\section{Thouless energy of a metal grain: limits and scaling}

\subsection{Scales and dimensional analysis}

A cubic metal grain has side $L$ and volume $V=L^3$. Two opposite faces, at $x=\pm L/2$, connect it to reservoirs of the same metal; the other four reflect all electrons. The electrons are independent and normal-conducting. Their density of states $\nu$, per energy and volume, counts both spins, and
\begin{equation}
\Delta=\frac{1}{\nu V},\qquad E_{\rm Th}=\frac{\hbar D}{L^2}
\end{equation}
define the mean level spacing, with both spins counted, and the Thouless energy. Disorder with mean free path $\ell\ll L$ gives $D=v_F\ell/3$.

An isotropic distribution of density $n$ sends a flux $nv_F/4$ onto a face. If the face transmits with probability $\Gamma\ll1$, the net outward flux is $\kappa(n-n_{\rm res})$, with $\kappa=\Gamma v_F/4$ and $n_{\rm res}$ the reservoir density.

The classical conductance $G$ depends on $e^2$, $\nu$, $D$, $\kappa$ and $L$. Since $\nu DL$ has the dimension of $G/e^2$, and $\kappa L/D$ is dimensionless,
\begin{equation}
G=e^2\nu DL\,\varphi(b),\qquad b=\frac{\kappa L}{D}=\frac{3\Gamma L}{4\ell}.
\end{equation}

\subsection{Conductance: strong and weak boundary scattering}

A voltage $U$ makes the reservoir densities differ by $\nu eU$. A steady particle flux $j$ uses $j/\kappa$ of this difference at each face and $jL/D$ inside the grain. With $I=ejL^2$ and $E_{\rm Th}/\Delta=\hbar\nu DL$,
\begin{equation}
\frac{G}{e^2/h}=2\pi\frac{E_{\rm Th}}{\Delta}\,\frac{b}{b+2}.
\end{equation}
The limits with their leading corrections are
\begin{equation}
\frac{G}{e^2/h}\simeq
\begin{cases}
2\pi\,(E_{\rm Th}/\Delta)\,(1-2/b), & b\gg1,\\
\pi b\,(E_{\rm Th}/\Delta)\,(1-b/2), & b\ll1.
\end{cases}
\end{equation}
The first case gives the Thouless relation $G/(e^2/h)=2\pi E_{\rm Th}/\Delta$. The two resistances, of the interior and of the faces, are equal at $b=2$, or
\begin{equation}
L_b=\frac{2D}{\kappa}=\frac{8\ell}{3\Gamma}.
\end{equation}
At fixed $D$ and $\kappa$, $E_{\rm Th}\propto L^{-2}$ and $\Delta\propto L^{-3}$. Hence $G\propto L$ for $L\gg L_b$, and $G\propto L^2$ for $\ell\ll L\ll L_b$.

\subsection{The lowest diffusion mode}

With both reservoirs at zero excess density, the slowest mode is $n\propto\cos(qx)\,e^{-\gamma t}$ with $\gamma=Dq^2$. The condition $-D\,\partial_xn=\kappa n$ at $x=L/2$ gives, for $z=qL/2$,
\begin{equation}
z\tan z=\frac b2,\quad 0<z<\frac{\pi}{2},\qquad \hbar\gamma=4z^2E_{\rm Th}.
\end{equation}
For small $b$, $z^2+z^4/3\simeq b/2$. For large $b$, set $z=\pi/2-\delta$, so that $\delta\simeq\pi/b$. Therefore
\begin{equation}
\hbar\gamma\simeq
\begin{cases}
\pi^2E_{\rm Th}(1-4/b), & b\gg1,\\
2bE_{\rm Th}(1-b/6), & b\ll1.
\end{cases}
\end{equation}
The definition of $E_{\rm Th}$ thus omits the factor $\pi^2$ of the lowest mode between transparent faces. Eliminating $b$ yields
\begin{equation}
\frac{G}{e^2/h}=r\,\frac{\hbar\gamma}{\Delta},\qquad
r=\frac{\pi/2}{z^2+z\cot z}.
\end{equation}
The denominator has the derivative $(\sin2z-2z\cos2z)/(2\sin^2z)$, which is positive for $0<z<\pi/2$. So $r$ falls monotonically from $\pi/2$ at weak transmission to $2/\pi$ at large $b$: conductance measures the decay width in units of the level spacing, up to this bounded factor.

Here $\nu$ is treated as continuous, on the assumption $\hbar\gamma\gg\Delta$. In the regime $b\ll1$, width and spacing cross at $b=\Delta/(2E_{\rm Th})$.

\subsection{Temperature}

For constant $\nu$, $D$ and $\kappa$, the classical $G$ is independent of temperature $T$. Interference between two paths whose durations differ by $t$ carries a phase $\varepsilon t/\hbar$, with $\varepsilon$ measured from the Fermi level. Averaging over $-\partial f/\partial\varepsilon$, where $f$ is the Fermi function, multiplies the interference term by
\begin{equation}
\Theta(y)=\frac{\pi y}{\sinh\pi y}\simeq
\begin{cases}
1-\pi^2y^2/6, & y\ll1,\\
2\pi y\,e^{-\pi y}, & y\gg1,
\end{cases}
\qquad y=\frac{k_BTt}{\hbar}.
\end{equation}
For the diffusion time $t=L^2/D$,
\begin{equation}
y=\frac{k_BT}{E_{\rm Th}}=\left(\frac{L}{L_T}\right)^2,\qquad L_T=\sqrt{\frac{\hbar D}{k_BT}},
\end{equation}
and the crossover $k_BT=E_{\rm Th}$ lies at $L=L_T$. For $b\ll1$ the decay time $1/\gamma\simeq L/(2\kappa)$ is longer; taking it as $t$ moves the crossover to $k_BT=2\hbar\kappa/L$.

\subsection{A model grain}

Take $L=$ 30 nm and $T=$ 4 K. The model metal has free electrons of assumed density 100 nm$^{-3}$, an assumed mean free path of 3 nm and an assumed face transmission of 0.1. With $k_F=(3\pi^2n_e)^{1/3}$, where $n_e$ is this density, $v_F=\hbar k_F/m_e$ and $\nu=m_ek_F/(\pi^2\hbar^2)$, the scales are:

\begin{center}
\begin{tabular}{ll}
Diffusion constant $D$ & 16.6 cm$^2$/s\\
Thouless energy $E_{\rm Th}$ & 1.22 meV\\
Level spacing $\Delta$ & 1.94 $\mu$eV\\
Boundary parameter $b$ & 0.750\\
Boundary crossover $L_b$ & 80.0 nm\\
Thermal length $L_T$ & 56.3 nm\\
Crossover temperature $E_{\rm Th}/k_B$ & 14.1 K
\end{tabular}
\end{center}

Since $L<L_b$, the faces contribute more resistance than the interior. They reduce $G/(e^2/h)$ from 3940 to 1070. The lowest mode has $\hbar\gamma=$ 1.62 meV, which gives $r=$ 1.29. Since $L<L_T$, the model grain lies on the low-temperature side of the thermal crossover, with $\Theta=$ 0.879 for $t=L^2/D$. Lowering the transmission to 0.0106 percent would bring $\hbar\gamma$ down to $\Delta$.

$L$, the side of the grain, is varied at fixed $n_e=$ 100 nm$^{-3}$, $\ell=$ 3 nm and $\Gamma=$ 0.1, and the conductance $G/(e^2/h)$ is plotted together with its leading forms for $b\ll1$ and $b\gg1$. The full result approaches the quadratic law in small grains and the linear Thouless relation in large ones. The two limiting lines cross at $L_b$, where the full conductance is half the value that either gives.

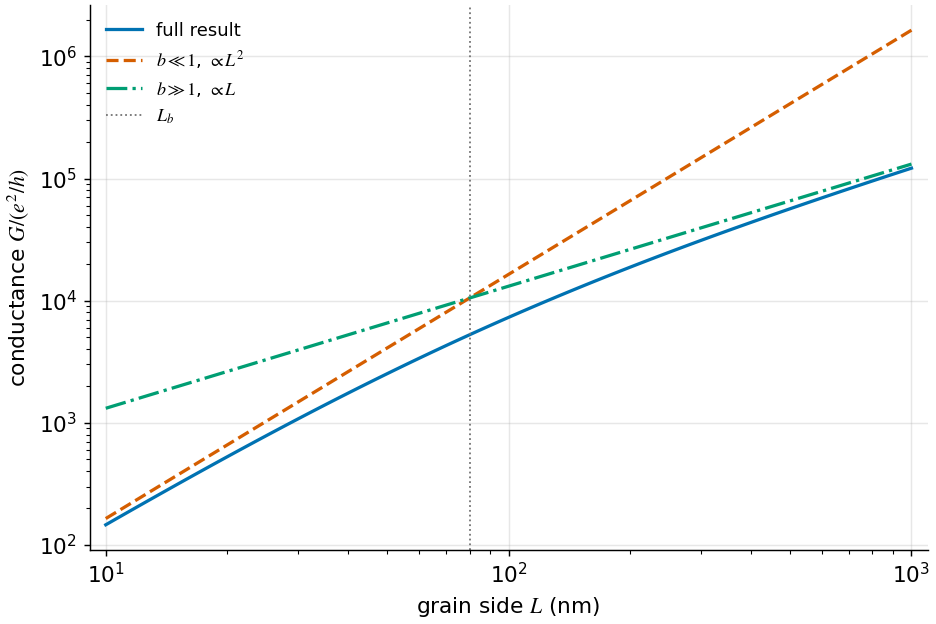

